# The term linear in $Z$ in the correlation energy of Be-like ions

## 1. Premises and the quantity to be found

I consider $N$ electrons bound to a fixed point nucleus of charge $Z$, with the nonrelativistic Coulomb Hamiltonian and no external field. My subject is $N=4$, and I use $N=2$ for comparison. In atomic units, with lengths in bohr and energies in hartree,

$$H=\sum_{i=1}^N\left(-\frac12\nabla_i^2-\frac{Z}{r_i}\right)+\sum_{i<j}\frac1{r_{ij}} .$$

The states are antisymmetric under the exchange of any two electrons, and $E(Z)$ denotes the lowest eigenvalue.

As the reference I take the restricted Hartree–Fock energy $E_{\rm HF}(Z)$. It is the minimum of $\langle H\rangle$ over Slater determinants in which $N/2$ orthonormal, spherically symmetric orbitals are each occupied with both spins. I define the correlation energy as

$$E_c(Z)=E(Z)-E_{\rm HF}(Z),$$

so that $E_c\le0$ by the variational principle. I treat $Z$ as a continuous parameter at fixed $N$ and look for the leading behaviour of $E_c$ as $Z\to\infty$.

The substitution $\mathbf r_i\to\mathbf r_i/Z$ multiplies the kinetic energy and the nuclear attraction by $Z^2$, and the electron repulsion by $Z$. With $\lambda=1/Z$ it gives

$$H=Z^2(H_0+\lambda V),\qquad H_0=\sum_i\left(-\frac12\nabla_i^2-\frac1{r_i}\right),\qquad V=\sum_{i<j}\frac1{r_{ij}} . \tag{1}$$

From here on all lengths are the scaled ones. I write $E=Z^2\varepsilon(\lambda)$ and $E_{\rm HF}=Z^2\varepsilon_{\rm HF}(\lambda)$. A term of order $\lambda$ in $\varepsilon$ is then a term linear in $Z$ in the energy, and a term of order $\lambda^2$ is a constant. My task is to find the slopes of $\varepsilon$ and $\varepsilon_{\rm HF}$ at $\lambda=0$ and to subtract them.

## 2. The unperturbed level of four electrons

$H_0$ is a sum of hydrogen Hamiltonians. Their bound levels $-1/(2n^2)$ do not depend on the orbital angular momentum, so $2s$ and $2p$ have the same energy. The Pauli principle admits two electrons with $n=1$, and the lowest level puts the other two into $n=2$:

$$E_0=2\left(-\frac12\right)+2\left(-\frac18\right)=-\frac54 .$$

The next level has one electron raised from $n=2$ to $n=3$ and lies higher by $\frac18-\frac1{18}=\frac5{72}$. The continuum begins where that electron is removed, $\frac18$ above $E_0$. Hence $E_0$ is an isolated eigenvalue.

The $n=2$ shell has eight spin orbitals, so the multiplicity of $E_0$ is $\binom82=28$. I call the projector on these states $\Pi$. The filled $1s$ shell has zero spin and zero orbital angular momentum, and the terms are those of the two outer electrons:

| Configuration | Parity | Terms | Number of states |
|---|---|---|---|
| $1s^22s^2$ | even | $^1S$ | 1 |
| $1s^22s2p$ | odd | $^3P^o$, $^1P^o$ | 9 + 3 |
| $1s^22p^2$ | even | $^3P$, $^1D$, $^1S$ | 9 + 5 + 1 |

By a Layzer complex I mean the set of configurations that share their principal quantum numbers and their parity. The even complex consists of $1s^22s^2$ and $1s^22p^2$. It contains the symmetry $^1S$ twice, whereas each of the other combinations of spin, orbital angular momentum and parity in the table occurs once.

## 3. The slope of the ground-state energy

Hardy's inequality, $\|\psi/r_{12}\|\le2\|\nabla_1\psi\|$, makes each repulsion term bounded relative to the kinetic energy, and hence makes $V$ bounded relative to $H_0$. I can therefore use the Kato–Rellich theorem of analytic perturbation theory. For a self-adjoint $H_0$, a symmetric and relatively bounded $V$, and an isolated eigenvalue of finite multiplicity, it states that the eigenvalues and eigenvectors issuing from that level can be chosen analytic in $\lambda$ near zero.

For each of the 28 branches I thus write

$$\varepsilon=E_0+\lambda E_1+O(\lambda^2),\qquad \Psi=\Psi_0+\lambda\Psi_1+O(\lambda^2),\qquad \Pi\Psi_0=\Psi_0 .$$

The terms of first order in $(H_0+\lambda V)\Psi=\varepsilon\Psi$ are

$$(H_0-E_0)\Psi_1=(E_1-V)\Psi_0 . \tag{2}$$

I apply $\Pi$ to both sides. The left side vanishes because $\Pi(H_0-E_0)=0$, which leaves

$$\Pi V\Pi\,\Psi_0=E_1\Psi_0 . \tag{3}$$

The slopes are the eigenvalues of $V$ within the degenerate level. Since $V\ge0$, the rest of the spectrum cannot move down for $\lambda>0$. For sufficiently small positive $\lambda$ the ground state therefore belongs to the lowest eigenvalue of (3).

$V$ commutes with the total orbital angular momentum, the total spin and the parity. It has no matrix elements between terms that differ in any of these, and it has one value for all the states of a term that occurs once. Problem (3) thus reduces to four single numbers and one $2\times2$ block for $^1S$.

To fix the basis of that block I use real orbitals, writing $s$ for $2s$ and $x,y,z$ for the three $2p$ orbitals. Let $D_a$ be the normalised determinant with the spin orbitals $1s{\uparrow},1s{\downarrow},a{\uparrow},a{\downarrow}$ in that order. I choose the phases

$$\Phi_s=D_s,\qquad \Phi_p=\frac1{\sqrt3}\,(D_x+D_y+D_z). \tag{4}$$

Each $D_a$ is a singlet, since its orbitals are doubly occupied. In $\Phi_p$ the angular dependence of the outer pair is that of the scalar product $\mathbf r_1\cdot\mathbf r_2$, so this state has zero orbital angular momentum. I denote the elements of $V$ in this basis by $V_{ss}$, $V_{pp}$ and $V_{sp}$.

## 4. The slope of the Hartree–Fock energy

The Hartree–Fock orbitals change with $\lambda$, and I need to know whether this change affects the slope. I settle the question by enclosing $\varepsilon_{\rm HF}$ between two bounds.

For the upper bound, $\Phi_s$ is itself an admissible determinant. It is an eigenstate of $H_0$, so its energy is $E_0+\lambda V_{ss}$, and the minimum cannot lie higher.

For the lower bound, let $\Pi_s$ project on the subspace in which every electron has zero orbital angular momentum. Every admissible determinant lies in this subspace. Consequently $\varepsilon_{\rm HF}$ is at least the lowest eigenvalue $\varepsilon_s(\lambda)$ of $H_0+\lambda\Pi_sV\Pi_s$ there. The projector commutes with $H_0$, and within its range the level $E_0$ is isolated and contains the single state $\Phi_s$. The theorem of section 3, now for multiplicity one, gives $\varepsilon_s=E_0+\lambda V_{ss}+O(\lambda^2)$.

Together the bounds read

$$E_0+\lambda V_{ss}+O(\lambda^2)\le\varepsilon_{\rm HF}\le E_0+\lambda V_{ss} . \tag{5}$$

Both have the same slope, and therefore

$$E_{\rm HF}=-\frac54Z^2+V_{ss}Z+O(1). \tag{6}$$

The Hartree–Fock slope is a diagonal element of the $^1S$ block, while the slopes of the two $^1S$ eigenstates are the eigenvalues of that block. What remains is to calculate the matrix.

## 5. Reduction to radial integrals

For real orbitals I define

$$(ab|cd)=\iint\frac{\varphi_a(\mathbf r_1)\varphi_b(\mathbf r_1)\,\varphi_c(\mathbf r_2)\varphi_d(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 ,$$

with the direct integral $J_{ab}=(aa|bb)$ and the exchange integral $K_{ab}=(ab|ab)$. An orbital is $u_{nl}(r)/r$ times an angular factor. With $\mathbf n=\mathbf r/r$, this factor is $1/\sqrt{4\pi}$ for $s$ orbitals and $\sqrt{3/4\pi}\,n_a$ for the $p$ orbital along the axis $a$.

I insert the multipole expansion

$$\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}P_k(\mathbf n_1\cdot\mathbf n_2),$$

where $r_<$ and $r_>$ are the smaller and the larger radius and $P_k$ is a Legendre polynomial. The radial parts are expressed through the potentials

$$v^k_{a,b}(r)=\frac1{r^{k+1}}\int_0^r t^k\,u_a(t)u_b(t)\,dt+r^k\int_r^\infty\frac{u_a(t)u_b(t)}{t^{k+1}}\,dt \tag{7}$$

and the Slater integrals

$$F^k(a,b)=\int_0^\infty v^k_{a,a}\,u_b^2\,dr,\qquad G^k(a,b)=\int_0^\infty v^k_{a,b}\,u_au_b\,dr . \tag{8}$$

For the angular parts, let a bar denote the average over the sphere. By the addition theorem, averaging $P_k(\mathbf n_1\cdot\mathbf n_2)Y(\mathbf n_2)$ over $\mathbf n_2$ gives $Y(\mathbf n_1)/(2k+1)$ if $Y$ is a spherical harmonic of degree $k$, and zero if it has another degree. Two orbital products with angular parts $Y/4\pi$ and $Y'/4\pi$ of degree $k$ thus interact with the angular factor $\overline{YY'}/(2k+1)$.

The products that occur are the following. Two $s$ orbitals give $Y=1$, of degree 0. An $s$ and a $p$ orbital give $Y=\sqrt3\,n_a$, of degree 1. Two $p$ orbitals give $\delta_{ab}+Q_{ab}$, where $Q_{ab}=3n_an_b-\delta_{ab}$ has degree 2. From

$$\overline{n_x^2}=\frac13,\qquad\overline{n_x^4}=\frac15,\qquad\overline{n_x^2n_y^2}=\frac1{15}$$

I find the dipole factor $\frac13$, and

$$\overline{Q_{xx}^2}=\frac45,\qquad\overline{Q_{xx}Q_{yy}}=-\frac25,\qquad\overline{Q_{xy}^2}=\frac35 .$$

It follows that a direct integral involving an $s$ orbital equals $F^0$. The exchange integral of two $s$ orbitals is $G^0$, and that of an $s$ and a $p$ orbital is $\frac13G^1$. Within the $2p$ shell, with $F^k=F^k(2p,2p)$,

$$J_{xx}=F^0+\frac4{25}F^2,\qquad J_{xy}=F^0-\frac2{25}F^2,\qquad K_{xy}=\frac3{25}F^2 . \tag{9}$$

All 28 states have the $1s$ shell filled. By the Slater–Condon rules for orthonormal orbitals, $V$ acts among them as the sum of three parts. The first is the repulsion within the core, $C=F^0(1s,1s)$. The second is a one-electron operator for each outer electron, made of its direct interaction with both core electrons and its exchange with the one of the same spin. This operator is independent of spin and invariant under rotations, so it is diagonal in $s,x,y,z$, with the values

$$c_s=2F^0(1s,2s)-G^0(1s,2s),\qquad c_p=2F^0(1s,2p)-\frac13G^1(1s,2p). \tag{10}$$

The third part is the repulsion between the two outer electrons. It contributes $J_{aa}$ to the diagonal element of $D_a$. Two different determinants $D_a$ and $D_b$ differ in two spin orbitals, so the core does not couple them, and their matrix element is $(ab|ab)=K_{ab}$.

In the expectation value for $\Phi_p$ there are three diagonal and six off-diagonal terms, each with the weight $\frac13$. The outer pair therefore contributes $J_{xx}+2K_{xy}$. Between $\Phi_s$ and $\Phi_p$ there are three equal terms $K_{sx}$, each with the weight $1/\sqrt3$. With (9) and (10) the block is

$$\begin{aligned}V_{ss}&=C+2c_s+F^0(2s,2s),\\ V_{pp}&=C+2c_p+F^0(2p,2p)+\frac25F^2(2p,2p),\\ V_{sp}&=\frac1{\sqrt3}\,G^1(2s,2p).\end{aligned} \tag{11}$$

The other four terms are represented by outer pairs with the spatial functions $(\varphi_a\varphi_b\pm\varphi_b\varphi_a)/\sqrt2$, $a\ne b$. Their repulsion is $J_{ab}\pm K_{ab}$, with the upper sign for the singlet. The pair $s,x$ gives $^1P^o$ and $^3P^o$. For the pair $x,y$, the antisymmetric function is a component of a vector product and belongs to $^3P$. The symmetric one is a component of a traceless symmetric tensor and belongs to $^1D$. Hence

$$\begin{aligned}E_1(^3P^o)&=C+c_s+c_p+F^0(2s,2p)-\tfrac13G^1(2s,2p),\\ E_1(^1P^o)&=C+c_s+c_p+F^0(2s,2p)+\tfrac13G^1(2s,2p),\\ E_1(^3P)&=C+2c_p+F^0(2p,2p)-\tfrac15F^2(2p,2p),\\ E_1(^1D)&=C+2c_p+F^0(2p,2p)+\tfrac1{25}F^2(2p,2p).\end{aligned} \tag{12}$$

## 6. The radial integrals

The normalised radial functions of $H_0$ are

$$u_{1s}=2re^{-r},\qquad u_{2s}=\frac{r(2-r)}{2\sqrt2}\,e^{-r/2},\qquad u_{2p}=\frac{r^2}{2\sqrt6}\,e^{-r/2}.$$

Every integrand in (7) is a polynomial times an exponential. Repeated integration by parts gives, for an integer $m\ge0$ and $\beta>0$,

$$\int_r^\infty t^me^{-\beta t}\,dt=\frac{m!}{\beta^{m+1}}\,e^{-\beta r}\sum_{j=0}^m\frac{(\beta r)^j}{j!}. \tag{13}$$

The integral from $0$ to $r$ is $m!/\beta^{m+1}$ minus this expression. Applying the rule term by term, I obtain

$$\begin{aligned}
v^0_{1s,1s}&=\frac1r-\left(\frac1r+1\right)e^{-2r},\\
v^0_{2s,2s}&=\frac1r-\left(\frac1r+\frac34+\frac r4+\frac{r^2}8\right)e^{-r},\\
v^0_{2p,2p}&=\frac1r-\left(\frac1r+\frac34+\frac r4+\frac{r^2}{24}\right)e^{-r},\\
v^2_{2p,2p}&=\frac{30}{r^3}-\left(\frac{30}{r^3}+\frac{30}{r^2}+\frac{15}r+5+\frac{5r}4+\frac{5r^2}{24}\right)e^{-r},\\
v^0_{1s,2s}&=\frac{2\sqrt2}{27}\,(2+3r)\,e^{-3r/2},\\
v^1_{1s,2p}&=\frac1{\sqrt6}\left[\frac{256}{81r^2}-\left(\frac{256}{81r^2}+\frac{128}{27r}+\frac{32}9+\frac{4r}3\right)e^{-3r/2}\right],\\
v^1_{2s,2p}&=\frac{\sqrt3}8\left[-\frac{24}{r^2}+\left(\frac{24}{r^2}+\frac{24}r+12+4r+r^2\right)e^{-r}\right].
\end{aligned}$$

The integrals (8) now follow from (13) at $r=0$. I write out the one that couples the two configurations. Multiplying the last potential by $u_{2s}u_{2p}=r^3(2-r)e^{-r}/(8\sqrt3)$ gives

$$G^1(2s,2p)=\frac1{64}\int_0^\infty\left[-24r(2-r)e^{-r}+\left(48r+24r^2-4r^4-2r^5-r^6\right)e^{-2r}\right]dr .$$

The part with $e^{-r}$ integrates to zero, and the rest yields

$$G^1(2s,2p)=\frac1{64}\left(12+6-3-\frac{15}4-\frac{45}8\right)=\frac{45}{512}.$$

The same operation on each of the potentials gives the full set:

| Integral | Value | Integral | Value |
|---|---|---|---|
| $F^0(1s,1s)$ | $5/8$ | $F^0(2s,2s)$ | $77/512$ |
| $F^0(1s,2s)$ | $17/81$ | $F^0(2s,2p)$ | $83/512$ |
| $G^0(1s,2s)$ | $16/729$ | $F^0(2p,2p)$ | $93/512$ |
| $F^0(1s,2p)$ | $59/243$ | $F^2(2p,2p)$ | $45/512$ |
| $G^1(1s,2p)$ | $112/3^7$ | $G^1(2s,2p)$ | $45/512$ |

## 7. Diagonalisation and the linear term

Substitution into (10) and (11) gives

$$\begin{aligned}V_{ss}&=\frac58+4\cdot\frac{17}{81}-2\cdot\frac{16}{729}+\frac{77}{512},\\ V_{pp}&=\frac58+4\cdot\frac{59}{243}-\frac23\cdot\frac{112}{3^7}+\frac{93}{512}+\frac25\cdot\frac{45}{512},\\ V_{sp}&=\frac{15\sqrt3}{512}.\end{aligned}$$

In decimals, $V_{ss}$ = 1.571001, $V_{pp}$ = 1.778849 and $V_{sp}$ = 0.050744. The difference of the diagonal elements, $\Delta=V_{pp}-V_{ss}$ = 0.207848, is positive.

The secular equation of the block is $(V_{ss}-E_1)(V_{pp}-E_1)=V_{sp}^2$. I put $E_1=V_{ss}-\kappa$, which turns it into

$$\kappa\,(\Delta+\kappa)=V_{sp}^2 .$$

The product of the two roots is $-V_{sp}^2<0$, so one root is positive. It belongs to the lower eigenvalue and is

$$\kappa=\sqrt{\frac{\Delta^2}4+V_{sp}^2}-\frac\Delta2 . \tag{14}$$

Its value is $\kappa$ = 0.01173. The diagonalisation lowers the first-order coefficient from $V_{ss}$ = 1.571001 to $V_{ss}-\kappa$ = 1.559274. Because the trace is unchanged, the upper eigenvalue is $V_{pp}+\kappa$.

To identify the ground state I compare these two eigenvalues with (12):

| Term | $E_1$ |
|---|---|
| lower $^1S$ | 1.559274 |
| $^3P^o$ | 1.624144 |
| $^1P^o$ | 1.682738 |
| $^3P$ | 1.726115 |
| $^1D$ | 1.747209 |
| upper $^1S$ | 1.790576 |

The lower $^1S$ root is the smallest eigenvalue of (3). By section 3 it gives the ground state for sufficiently large $Z$:

$$E=-\frac54Z^2+(V_{ss}-\kappa)Z+O(1). \tag{15}$$

When I subtract (6), the terms in $Z^2$ and the terms $V_{ss}Z$ cancel. The result is

$$\boxed{E_c(Z)=-\kappa Z+O(1)\qquad(N=4,\ Z\to\infty).} \tag{16}$$

It holds for the Hamiltonian (1) and the restricted reference defined in section 1. Reversing the phase of $\Phi_p$ changes the sign of $V_{sp}$ and leaves $\kappa$ as it is.

I write the limiting ground state as

$$\Psi_0=\cos\theta\,\Phi_s-\sin\theta\,\Phi_p .$$

The first row of the eigenvalue equation is $V_{ss}\cos\theta-V_{sp}\sin\theta=(V_{ss}-\kappa)\cos\theta$, so that $\tan\theta=\kappa/V_{sp}$. This gives $\cos\theta$ = 0.9743 and $\sin\theta$ = 0.2252. The angle does not depend on $Z$: in the unscaled Hamiltonian the two configurations are separated by $Z\Delta$ and coupled by $ZV_{sp}$, and the common factor cancels in the eigenvector while it remains in the energy.

The mixing angle $\chi$ of a trial state $\cos\chi\,\Phi_s-\sin\chi\,\Phi_p$ is varied in the figure, which shows $\langle V\rangle$, the coefficient of $Z$ in the energy, with the orbitals held hydrogenic. With the diagonal elements alone, any admixture of $1s^22p^2$ raises this coefficient above the Hartree–Fock value $V_{ss}$. The coupling adds $-V_{sp}\sin2\chi$, which is linear in a small admixture and moves the minimum to $\chi=\theta$ = 0.227 rad, where it lies $\kappa$ = 0.01173 below $V_{ss}$.

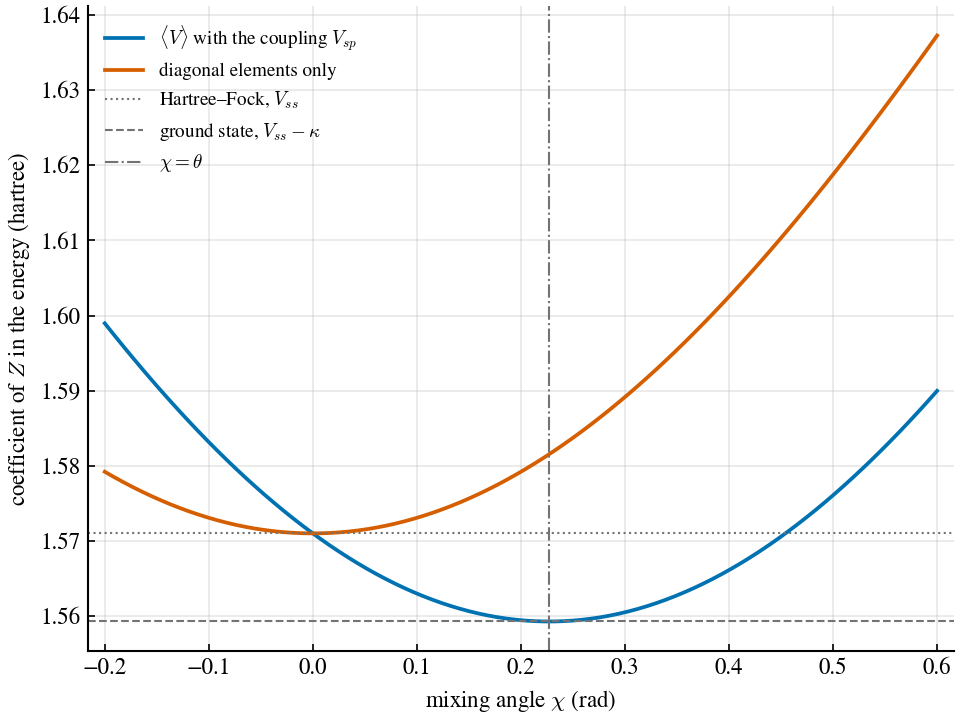

The Hartree–Fock determinant has a different limit. Since $V\ge0$, the upper bound in (5) implies $\langle H_0\rangle-E_0\le\lambda V_{ss}$ for that determinant. Within the range of $\Pi_s$, every state orthogonal to $\Phi_s$ has $\langle H_0\rangle-E_0\ge\frac5{72}$. The weight of such states is therefore at most $\frac{72}5\lambda V_{ss}$, and the determinant tends to $\Phi_s$. Its squared overlap with the ground state consequently tends to $\cos^2\theta$ = 0.949 as $Z\to\infty$.

## 8. The nondegenerate case: two electrons

For $N=2$ the lowest level of $H_0$ is $-1$. It contains the single state $1s^2$, a singlet with the spatial function $\psi_0=e^{-r_1-r_2}/\pi$. Problem (3) is one-dimensional, its eigenvalue is $F^0(1s,1s)=\frac58$, and

$$\varepsilon=-1+\frac58\lambda+e_2\lambda^2+O(\lambda^3)$$

with a finite coefficient $e_2$. The unperturbed state is an admissible determinant, so $\varepsilon\le\varepsilon_{\rm HF}\le-1+\frac58\lambda$. Multiplying by $Z^2$, I find

$$e_2+O(1/Z)\le E_c\le0 .$$

The correlation energy is bounded and has no linear term.

To find its limit I take trial functions $(1+\lambda g)\psi_0$, with $g$ real and symmetric in the two electrons. In this section angle brackets denote averages with the weight $\psi_0^2$. Using $(H_0-E_0)\psi_0=0$ with $E_0=-1$, and one integration by parts, I obtain the energy $-1+\frac58\lambda+\lambda^2\Lambda[g]+O(\lambda^3)$, where

$$\Lambda[g]=\frac12\left\langle|\nabla_1g|^2+|\nabla_2g|^2\right\rangle+2\left\langle g\left(\frac1{r_{12}}-\frac58\right)\right\rangle . \tag{17}$$

A term of order $\lambda^2$ in the trial function does not alter this coefficient. The quadratic part of $\Lambda$ is nonnegative, and the condition that $\Lambda$ be stationary is equation (2) for $\Psi_1=g\psi_0$. Hence $e_2$ is the minimum of $\Lambda$.

**The Hartree–Fock coefficient.** I add the premise that the Hartree–Fock orbital can be expanded in powers of $\lambda$. Its first-order change is a factor $1+\lambda f(r)$, so the coefficient $e_2^{\rm HF}$ is the minimum of (17) over $g=f(r_1)+f(r_2)$. Averaging $1/r_{12}$ over one electron gives $v^0_{1s,1s}$. I introduce

$$w(r)=\int_0^ru_{1s}^2\left(v^0_{1s,1s}-\frac58\right)dt=\left(\frac{5r^2}4-\frac{3r}4-\frac38\right)e^{-2r}+\left(r^2+\frac{3r}2+\frac38\right)e^{-4r},$$

which vanishes at zero and at infinity. An integration by parts then turns (17) into

$$\Lambda=\int_0^\infty\left(u_{1s}^2f'^2-4wf'\right)dr .$$

The integrand is smallest at $f'=2w/u_{1s}^2$, and so

$$e_2^{\rm HF}=-4\int_0^\infty\frac{w^2}{u_{1s}^2}\,dr=-\frac{13}{432}-\frac9{32}\ln\frac43 .$$

The fraction comes from the nonnegative powers of $r$ in the integrand, by (13). The logarithm comes from the terms in $1/r^2$ and $1/r$, which combine into Frullani integrals after an integration by parts. The value is $e_2^{\rm HF}$ = -0.111003.

**A bound on the unrestricted minimum.** I use the coordinates $\sigma=r_1+r_2$, $\tau=r_1-r_2$ and $\rho=r_{12}$. The volume element is $\pi^2\rho(\sigma^2-\tau^2)\,d\sigma\,d\tau\,d\rho$ on $|\tau|\le\rho\le\sigma$, so for a function $X$ even in $\tau$

$$\langle X\rangle=2\int_0^\infty d\sigma\int_0^\sigma d\rho\int_0^\rho d\tau\;\rho\,(\sigma^2-\tau^2)\,e^{-2\sigma}X .$$

With subscripts for partial derivatives, the chain rule and the law of cosines give

$$\frac12\left(|\nabla_1g|^2+|\nabla_2g|^2\right)=g_\sigma^2+g_\tau^2+g_\rho^2+2g_\rho\,\frac{\sigma(\rho^2-\tau^2)g_\sigma+\tau(\sigma^2-\rho^2)g_\tau}{\rho(\sigma^2-\tau^2)} .$$

For a polynomial $g$, every term of (17) reduces to

$$\int_0^\infty d\sigma\int_0^\sigma d\rho\int_0^\rho d\tau\;e^{-2\sigma}\sigma^a\tau^b\rho^c=\frac{(a+b+c+2)!}{2^{a+b+c+3}\,(b+1)(b+c+2)} .$$

I take the 17 nonconstant monomials $g_\mu=\sigma^a\tau^b\rho^c$ with $a,c\in\{0,1,2\}$ and $b\in\{0,2\}$. For $g=\sum_\mu\xi_\mu g_\mu$ the functional is $\xi^{\mathsf T}A\xi+2B^{\mathsf T}\xi$, where

$$A_{\mu\nu}=\frac12\sum_{i=1}^2\langle\nabla_ig_\mu\cdot\nabla_ig_\nu\rangle,\qquad B_\mu=\left\langle g_\mu\left(\frac1\rho-\frac58\right)\right\rangle .$$

$A$ is positive definite, because no nonzero combination of these monomials is constant. The minimum lies at $\xi=-A^{-1}B$ and equals $-B^{\mathsf T}A^{-1}B$ = -0.1576, which is an upper bound on $e_2$.

For two electrons the correlation energy therefore tends to the finite constant $e_2-e_2^{\rm HF}$. This constant is strictly negative, with the upper bound $-B^{\mathsf T}A^{-1}B-e_2^{\rm HF}$ = −0.0466 hartree. With a nondegenerate unperturbed level, $\varepsilon$ and $\varepsilon_{\rm HF}$ first differ at order $\lambda^2$. With the two coupled $^1S$ states of the four-electron complex, they differ at order $\lambda$.

## 9. Numerical illustration: Be, B⁺ and C²⁺

I evaluate the four-electron formulas for $Z$ = 4, 5 and 6. Both $\Phi_s$ and $\Psi_0$ are eigenstates of $H_0$. By (1), their expectation values of $H$ at any $Z$ are

$$E^{(s)}=-\frac54Z^2+V_{ss}Z,\qquad E^{(sp)}=-\frac54Z^2+(V_{ss}-\kappa)Z ,$$

and each is an upper bound on $E(Z)$. They are the terms displayed in (6) and (15). Their difference $-\kappa Z$ is the linear term of the correlation energy (16), without its $O(1)$ remainder.

| Ion | $Z$ | $E^{(s)}$ (hartree) | $E^{(sp)}$ (hartree) | $-\kappa Z$ (hartree) | $-\kappa Z$ (eV) |
|---|---|---|---|---|---|
| Be | 4 | -13.7160 | -13.7629 | -0.0469 | −1.28 |
| B⁺ | 5 | -23.3950 | -23.4536 | -0.0586 | −1.60 |
| C²⁺ | 6 | -35.5740 | -35.6444 | -0.0704 | −1.91 |

In all three ions the configuration $1s^22p^2$ has the same weight in $\Psi_0$, $\sin^2\theta$ = 0.0507. The energy gained by admitting it grows by 0.01173 hartree, or 0.319 eV, with each step from Be to B⁺ to C²⁺.